# Energy bands of graphene that grow with the number of cells: where does the factor $N$ come from?

## Question

I treat graphene with one $p_z$ orbital per atom, hence two orbitals $a=A,B$ per cell. The crystal has $N$ cells and periodic boundary conditions, and $|a,\mathbf R\rangle$ denotes the normalised orbital $\phi_a(\mathbf r-\mathbf R-\boldsymbol\tau_a)$. My trial state is $\psi=\sum_a c_a\chi_{a,\mathbf k}$ with the Bloch sums

$$\chi_{a,\mathbf k}=\frac{1}{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,|a,\mathbf R\rangle .$$

**The following attempt is wrong, and so is its answer.**

The overlap matrix is $S_{ab}(\mathbf k)=\sum_{\mathbf D}e^{i\mathbf k\cdot\mathbf D}\langle a,\mathbf 0|b,\mathbf D\rangle$. For the Hamiltonian I start from

$$H_{ab}(\mathbf k)=\frac1N\sum_{\mathbf R',\mathbf R}e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}\langle a,\mathbf R'|H|b,\mathbf R\rangle .$$

The summand depends on $\mathbf D=\mathbf R-\mathbf R'$ alone, so the $N$ choices of $\mathbf R'$ give $N$ equal terms. The prefactor $1/N$ was used up in normalising the overlap, so I write

$$H^{\text{wrong}}_{ab}(\mathbf k)=N\sum_{\mathbf D}e^{i\mathbf k\cdot\mathbf D}\langle a,\mathbf 0|H|b,\mathbf D\rangle. \tag{W}$$

I keep on-site and nearest-neighbour elements: $\varepsilon=\langle A,\mathbf 0|H|A,\mathbf 0\rangle=\langle B,\mathbf 0|H|B,\mathbf 0\rangle$, and $t$ and $s$ for the Hamiltonian and the overlap between neighbours, all real. Solving $H^{\text{wrong}}c=ESc$ gives

$$E^{\text{wrong}}_\sigma(\mathbf k)=N\,\frac{\varepsilon+\sigma t|f|}{1+\sigma s|f|},\qquad \sigma=\pm1,$$

where $f(\mathbf k)$ is the sum of the three neighbour phases. With the assumed parameters $\varepsilon=$ −6 eV, $t=$ −3 eV and $s=$ 0.1, a crystal of 6 × 6 cells ($N=$ 36) has its lowest level at $\Gamma$ at −415 eV (wrong).

Which line is faulty, and how large is the error?

## Answer

### The symptom

Add a constant $\delta$ to the Hamiltonian. If $H\psi=E\psi$, then $(H+\delta)\psi=(E+\delta)\psi$, so each level must move by $\delta$.

In your parameters the shift reads $\varepsilon\to\varepsilon+\delta$ and $t\to t+s\delta$, because neighbouring orbitals overlap. The numerator of your result then gains $\delta(1+\sigma s|f|)$, and

$$E^{\text{wrong}}_\sigma\to E^{\text{wrong}}_\sigma+N\delta .$$

Moving the zero of energy by 1 eV moves your levels by 36 eV. The Hamiltonian and overlap matrices therefore carry different prefactors.

### The faulty line

It is (W). The factor $1/N$ comes from the two prefactors $N^{-1/2}$ of the Bloch sums, and it stands in front of every matrix element between them. Using it in $S$ does not remove it from $H$. The $N$ equal terms cancel it:

$$\frac1N\sum_{\mathbf R'}1=1 .$$

Keeping the surplus $N$ in both matrices would hide the slip in the energies, since $NHc=E\,NSc$ has the same eigenvalues. It would then appear in the normalisation: $c^\dagger(NS)c=1$ gives $\langle\psi|\psi\rangle=c^\dagger Sc=1/N$ instead of 1.

### The mended derivation

**Bloch's theorem.** Shift the argument by a lattice vector $\mathbf R_0$ and substitute $\mathbf R=\mathbf R''+\mathbf R_0$:

$$\chi_{a,\mathbf k}(\mathbf r+\mathbf R_0)=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\phi_a(\mathbf r+\mathbf R_0-\mathbf R-\boldsymbol\tau_a)=e^{i\mathbf k\cdot\mathbf R_0}\chi_{a,\mathbf k}(\mathbf r).$$

The periodic boundary conditions, with orbitals continued periodically and $\mathbf k$ restricted to the allowed values, make the shifted sum run over the same $N$ cells.

**Reduction of the double sum.** Let $O$ be either $H$ or the identity. Both commute with lattice translations, so $\langle a,\mathbf R'|O|b,\mathbf R'+\mathbf D\rangle=\langle a,\mathbf 0|O|b,\mathbf D\rangle$. For two allowed wave vectors in one Brillouin zone,

$$\langle\chi_{a,\mathbf k'}|O|\chi_{b,\mathbf k}\rangle=\underbrace{\frac1N\sum_{\mathbf R'}e^{i(\mathbf k-\mathbf k')\cdot\mathbf R'}}_{\delta_{\mathbf k\mathbf k'}}\;\sum_{\mathbf D}e^{i\mathbf k\cdot\mathbf D}\langle a,\mathbf 0|O|b,\mathbf D\rangle .$$

Different $\mathbf k$ do not couple. For equal $\mathbf k$ the first factor is 1, which leaves

$$H_{ab}(\mathbf k)=\sum_{\mathbf D}e^{i\mathbf k\cdot\mathbf D}\langle a,\mathbf 0|H|b,\mathbf D\rangle,\qquad S_{ab}(\mathbf k)=\sum_{\mathbf D}e^{i\mathbf k\cdot\mathbf D}\langle a,\mathbf 0|b,\mathbf D\rangle .$$

**Variation.** The trial state has $\langle\psi|H|\psi\rangle=c^\dagger Hc$ and $\langle\psi|\psi\rangle=c^\dagger Sc$. Make the energy stationary at unit norm, with $E$ as the Lagrange multiplier:

$$\frac{\partial}{\partial c_a^*}\left[c^\dagger Hc-E\,(c^\dagger Sc-1)\right]=0\quad\Longrightarrow\quad H(\mathbf k)\,c=E\,S(\mathbf k)\,c,\qquad c^\dagger S(\mathbf k)\,c=1 .$$

Multiplying by $c^\dagger$ from the left gives $E=c^\dagger Hc$, so the multiplier is the energy of the normalised state. Nonzero solutions require $\det[H(\mathbf k)-E\,S(\mathbf k)]=0$.

**Graphene.** Take $\mathbf a_1$ and $\mathbf a_2$ of equal length at 60° and $\boldsymbol\tau_B-\boldsymbol\tau_A=(\mathbf a_1+\mathbf a_2)/3$. The neighbours of atom $A$ in cell $\mathbf 0$ are the $B$ atoms in cells $\mathbf 0$, $-\mathbf a_1$ and $-\mathbf a_2$. Hence

$$f=1+e^{-i\mathbf k\cdot\mathbf a_1}+e^{-i\mathbf k\cdot\mathbf a_2},\qquad H=\begin{pmatrix}\varepsilon&tf\\tf^*&\varepsilon\end{pmatrix},\qquad S=\begin{pmatrix}1&sf\\sf^*&1\end{pmatrix}.$$

The secular equation is $(\varepsilon-E)^2=(t-Es)^2|f|^2$. Taking both roots gives

$$\boxed{E_\sigma(\mathbf k)=\frac{\varepsilon+\sigma t|f|}{1+\sigma s|f|}}$$

and, for $f\neq0$,

$$c_\sigma=\frac{1}{\sqrt{2(1+\sigma s|f|)}}\begin{pmatrix}1\\\sigma f^*/|f|\end{pmatrix}.$$

Since $|f|\le3$, the assumed $s$ keeps both eigenvalues $1\pm s|f|$ of $S$ positive. Under the shift by $\delta$ the energy now moves by $\delta$, as it must.

### The size of the error

Your energies are $N$ times the mended ones, so

$$E^{\text{wrong}}_\sigma-E_\sigma=(N-1)\,E_\sigma .$$

At $\Gamma$, $f=3$. At $K$, take $\mathbf k\cdot\mathbf a_1=2\pi/3$ and $\mathbf k\cdot\mathbf a_2=4\pi/3$; the three phases cancel and both levels lie at $\varepsilon$. Both points are allowed in the 6 × 6 crystal. With your assumed parameters the model gives, in eV:

| Level | Mended | Wrong | Error |
|---|---:|---:|---:|
| $\Gamma$, $\sigma=+1$ | −11.5 | −415 | −404 |
| $K$, both | −6 | −216 | −210 |
| $\Gamma$, $\sigma=-1$ | 4.29 | 154 | 150 |

The separation of the two levels at $\Gamma$ is independent of the zero of energy:

$$E_--E_+=\frac{6(s\varepsilon-t)}{1-9s^2}.$$

It equals 15.8 eV in the model. Your version gives 570 eV, an error of 554 eV. Doubling the number of cells at fixed $\varepsilon$, $t$ and $s$ doubles your value and leaves the mended one unchanged.

The mended energies $E_\sigma$ are plotted along the straight path from $\Gamma$ to $K$, where $\mathbf k\cdot\mathbf a_1=2\pi q/3$ and $\mathbf k\cdot\mathbf a_2=4\pi q/3$, with $\varepsilon=$ −6 eV, $t=$ −3 eV and $s=$ 0.1 held fixed. The two bands are 15.8 eV apart at $\Gamma$ and meet at $\varepsilon$ at $K$. Because of the overlap $s$, the upper band rises further above $\varepsilon$ than the lower one falls below it.

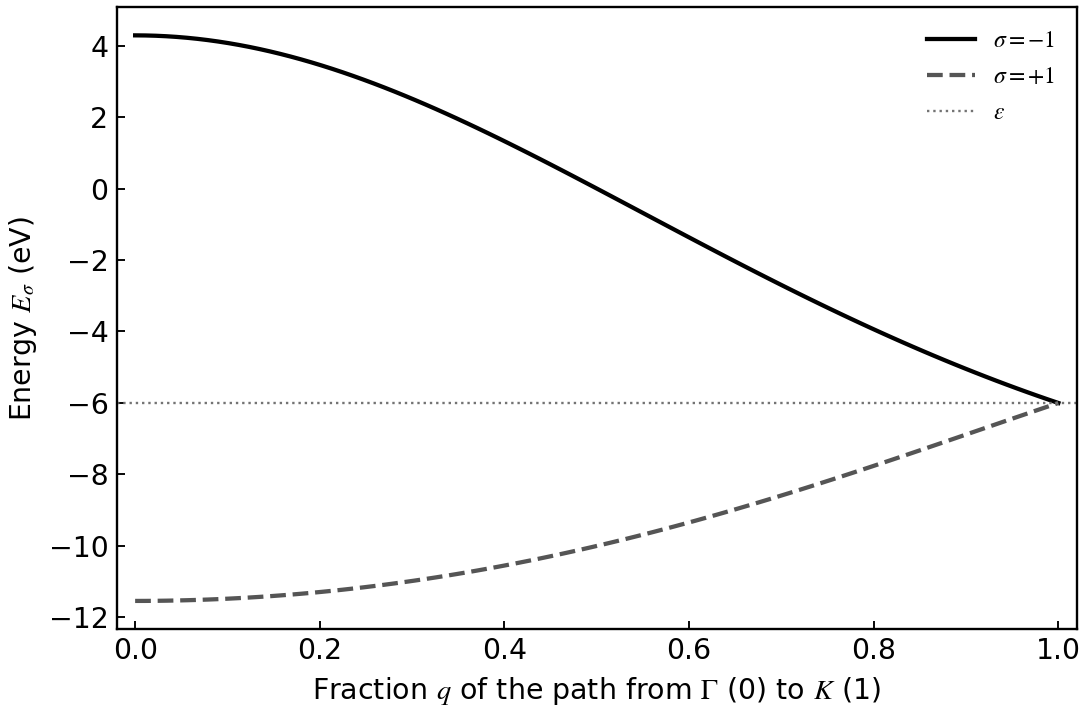

